**Conventions.** The transistor is npn. Base current $I_B$ and collector current $I_C$ count positive into the device, and emitter current $I_E=I_B+I_C$ counts positive out of it. $V$ is the base-emitter voltage, $V_T=k_BT/q$ and $v=V/V_T$. A current of ideality $n$ varies as $e^{v/n}$. The dc gain is $\beta=I_C/I_B$; the subscript 0 marks its value before stress. All comparisons are made at equal temperature.

## Comment 1: where the ideality 2 comes from

**Problem.** Emitter-base stress adds traps where the depletion region meets the oxide, along a junction perimeter $P$. They raise the surface recombination velocity by $\Delta s$, equal for electrons and holes, and their level lies at the intrinsic level. Find the added base current.

**Solution.** Take Boltzmann statistics, flat quasi-Fermi levels separated by $qV$, and a field $F$ along the surface that is uniform and independent of $V$. Trap charge is left out of the potential. Let $x$ be the distance along the surface from the point where $n=p$, and let $u=Fx/V_T$. Then

$$n=n_i e^{v/2+u},\qquad p=n_i e^{v/2-u},\qquad np=n_i^2e^{v}.$$

The Shockley-Read-Hall rate per area added by the stress is

$$U=\Delta s\,\frac{np-n_i^2}{n+p+2n_i}
=\frac{\Delta s\,n_i}{2}\,e^{v/2}\,\frac{1-b^2}{\cosh u+b},\qquad b=e^{-v/2}.$$

Each event consumes one hole, which the base terminal supplies. The current is therefore $qP\int U\,dx$ with $dx=(V_T/F)\,du$. Let the region extend many lengths $V_T/F$ to both sides, so that the limits can be set to $\pm\infty$. The substitution $t=\tanh(u/2)$ gives

$$\int_{-\infty}^{\infty}\frac{du}{\cosh u+b}
=\int_{-1}^{1}\frac{2\,dt}{(1+b)+(1-b)t^2}
=\frac{2\arccos b}{\sqrt{1-b^2}} .$$

Hence

$$\Delta I_B=qP\,\Delta s\,n_i\frac{V_T}{F}\,e^{v/2}\sqrt{1-b^2}\,\arccos b .$$

For small $b$, $\sqrt{1-b^2}\arccos b=\pi/2-b+O(b^2)$, so

$$\Delta I_B=I_R\,e^{v/2}\left[1-\frac{2}{\pi}e^{-v/2}+O(e^{-v})\right],\qquad
I_R=\frac{\pi}{2}\,qP\,\Delta s\,n_i\frac{V_T}{F}.$$

The leading term has ideality 2. The factor $\tfrac12$ in the exponent is the share of $v$ that each carrier density receives at the point $n=p$, where the rate peaks.

## Comment 2: how the voltage drops out

**Problem.** The collector current $I_C=I_Se^{v}$ is unchanged by stress. Express the change of $1/\beta$ through $I_C$, and find what an added current of another ideality $n$ would give.

**Solution.** Because $I_S$ is the same before and after stress, equal $I_C$ means equal $V$. The two base currents can then be subtracted at one voltage:

$$\frac1\beta-\frac1{\beta_0}=\frac{I_{B0}+\Delta I_B}{I_C}-\frac{I_{B0}}{I_C}=\frac{\Delta I_B}{I_C}.$$

The fresh base current cancels whatever its own voltage dependence, so $\beta_0$ may vary with $I_C$; it has to be taken at the same $I_C$ as $\beta$.

From the collector law, $e^{v/2}=\sqrt{I_C/I_S}$. With the leading term of Comment 1,

$$\boxed{\;\frac1\beta-\frac1{\beta_0}=\frac{K}{\sqrt{I_C}},\qquad K=\frac{I_R}{\sqrt{I_S}}\;}$$

$K$ has the unit $\mathrm{A}^{1/2}$, and $K^2$ is a current. At fixed temperature and field, $K$ is proportional to $\Delta s$.

For general ideality, $\Delta I_B=I_R(I_C/I_S)^{1/n}$, and

$$\frac{d\ln(1/\beta-1/\beta_0)}{d\ln I_C}=\frac1n-1 .$$

The slope is $-\tfrac12$ for $n=2$ and zero for $n=1$. An added current of ideality 1 thus shifts $1/\beta$ by the same amount at every collector current.

## Comment 3: which gain loss is greatest at low current

**Problem.** The boxed law concerns $1/\beta$. Decide whether the relative loss $L=1-\beta/\beta_0$ and the absolute loss $D=\beta_0-\beta$ also grow as $I_C$ falls. Let the fresh device have its own ideality-2 part, $1/\beta_0=a+K_0/\sqrt{I_C}$, with $a>0$, $K_0\ge0$ and $K>0$.

**Solution.** Put $y=\sqrt{I_C}$. Then

$$\beta_0=\frac{y}{ay+K_0},\qquad \beta=\frac{y}{ay+K_0+K},$$

$$L=\frac{K}{ay+K_0+K},\qquad D=\frac{K\,y}{(ay+K_0)(ay+K_0+K)}.$$

The relative loss $L$ rises steadily as $I_C$ falls, and tends to $K/(K_0+K)$.

The absolute loss behaves differently if $K_0>0$. Dividing numerator and denominator by $y$ leaves the denominator

$$a^2y+a(2K_0+K)+\frac{K_0(K_0+K)}{y},$$

which is smallest at $ay=\sqrt{K_0(K_0+K)}$. Hence $D$ peaks at

$$I_C=\frac{K_0(K_0+K)}{a^2},\qquad
D_{\max}=\frac1a\,\frac{\sqrt{K_0+K}-\sqrt{K_0}}{\sqrt{K_0+K}+\sqrt{K_0}},$$

and falls to zero below the peak, because the fresh gain itself vanishes there. The statement that gain loss is greatest at low collector current therefore holds for the relative loss. It holds for the absolute loss too if $K_0=0$, that is, if $\beta_0$ is constant.

The plot below shows the relative loss $L$ and the scaled absolute loss $aD$ against $a^2I_C/K^2$, with $K_0=K/10$ held fixed. The two nearly coincide at high current. Toward low current $L$ keeps rising and levels off, whereas $aD$ passes through its peak at the marked current and then falls.

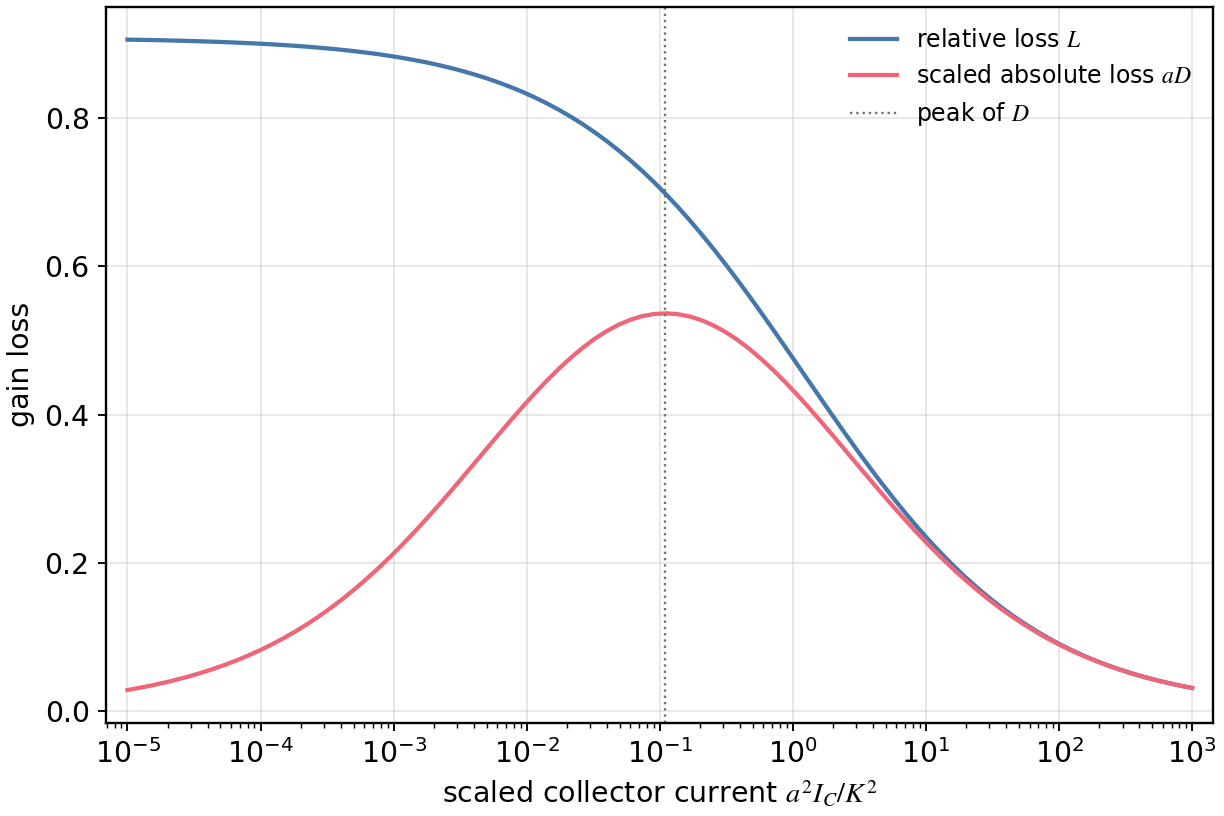

## Comment 4: one reading fixes the curve

**Problem.** A model transistor has an assumed constant fresh gain $\beta_0=$ 100. After stress, a made-up reading at $I_C=$ 100 µA gives $\beta=$ 95. Find $K^2$, the current at which half the gain is lost, and the gain at lower currents.

**Solution.** The boxed law, solved for $K^2$, gives

$$K^2=I_C\left(\frac1\beta-\frac1{\beta_0}\right)^2 ,$$

which is 27.7 pA. For constant $\beta_0$ the relative loss of Comment 3 becomes

$$L=\frac{1}{1+\sqrt{I_C/I_h}},\qquad I_h=(\beta_0K)^2 .$$

At $I_C=I_h$ half the gain is gone; here $I_h=$ 0.277 µA. With the collector and recombination laws taken to hold over the whole range, the model gives:

| $I_C$ (µA) | $\beta$ after stress | $L$ (%) |
|---:|---:|---:|
| 100 | 95 | 5 |
| 10 | 85.7 | 14.3 |
| 1 | 65.5 | 34.5 |
| 0.1 | 37.5 | 62.5 |

The percentage read at one current cannot be carried to another. What carries over is $K$.

## Comment 5: the bandgap reference transistor at 1 µA

**Problem.** The transistor of Comment 4 serves in a bandgap reference at $T=$ 300 K, with an assumed $I_S=$ 10⁻¹⁷ A.

(a) A loop holds its collector current at 1 µA. Find the changes of base current and of $V$.

(b) Instead, its emitter current is forced to 1 µA. Find the change of $V$.

(c) The reference forms $V_{\rm ref}=V_1+M(V_1-V_N)$ from this transistor and from $N$ identical units in parallel. Each branch has the emitter current of (b), and every unit has aged equally. Find the change of $V_{\rm ref}$ for assumed $N=$ 8 and $M=$ 10.

**Solution.** (a) The gain falls from 100 to 65.5. The base current rises by $K\sqrt{I_C}$, from 10 nA to 15.3 nA. The voltage $V=V_T\ln(I_C/I_S)$, equal to 0.655 V, does not change, since neither $I_C$ nor $I_S$ does.

This voltage also checks the step in Comment 1. The first term dropped there has the relative size $(2/\pi)\sqrt{I_S/I_C}$, here 2.0 × 10⁻⁶.

(b) Now the added base current is taken from the collector current. With $g=1+1/\beta_0$,

$$g\,I_C+K\sqrt{I_C}=I_E .$$

Before stress $I_{C0}=I_E/g$. Put $r=\sqrt{I_C/I_{C0}}$ and divide by $I_E$:

$$r^2+\kappa r-1=0,\qquad \kappa=\frac{K}{\sqrt{gI_E}} .$$

The positive root is $r=\sqrt{1+\kappa^2/4}-\kappa/2=e^{-\operatorname{arsinh}(\kappa/2)}$. Since $\delta V=V_T\ln(I_C/I_{C0})=2V_T\ln r$,

$$\delta V=-2V_T\operatorname{arsinh}\frac{\kappa}{2}\approx-V_T\,\kappa\quad(\kappa\ll1).$$

Here $\kappa=$ 0.00524 and $\delta V=$ −0.135 mV. To first order the shift varies as $1/\sqrt{I_E}$, so the current dependence of the gain law reappears in the voltage.

(c) For $N$ units in parallel both $I_R$ and $I_S$ are multiplied by $N$. Since $K=I_R/\sqrt{I_S}$, the group has $K_N=\sqrt N\,K$ and $\kappa_N=\sqrt N\,\kappa$. Each of its units carries $1/N$ of the current, and is therefore the more affected. Its voltage shifts by $\delta V_N=-2V_T\operatorname{arsinh}(\kappa_N/2)$, which is −0.383 mV. Thus

$$\delta V_{\rm ref}=\delta V_1+M(\delta V_1-\delta V_N)
\approx V_T\,\kappa\left[M(\sqrt N-1)-1\right].$$

The full expression gives 2.34 mV. The single transistor's voltage falls, yet the reference voltage rises, because the difference $V_1-V_N$ grows and is multiplied by $M$. To first order this sign holds whenever $M(\sqrt N-1)>1$.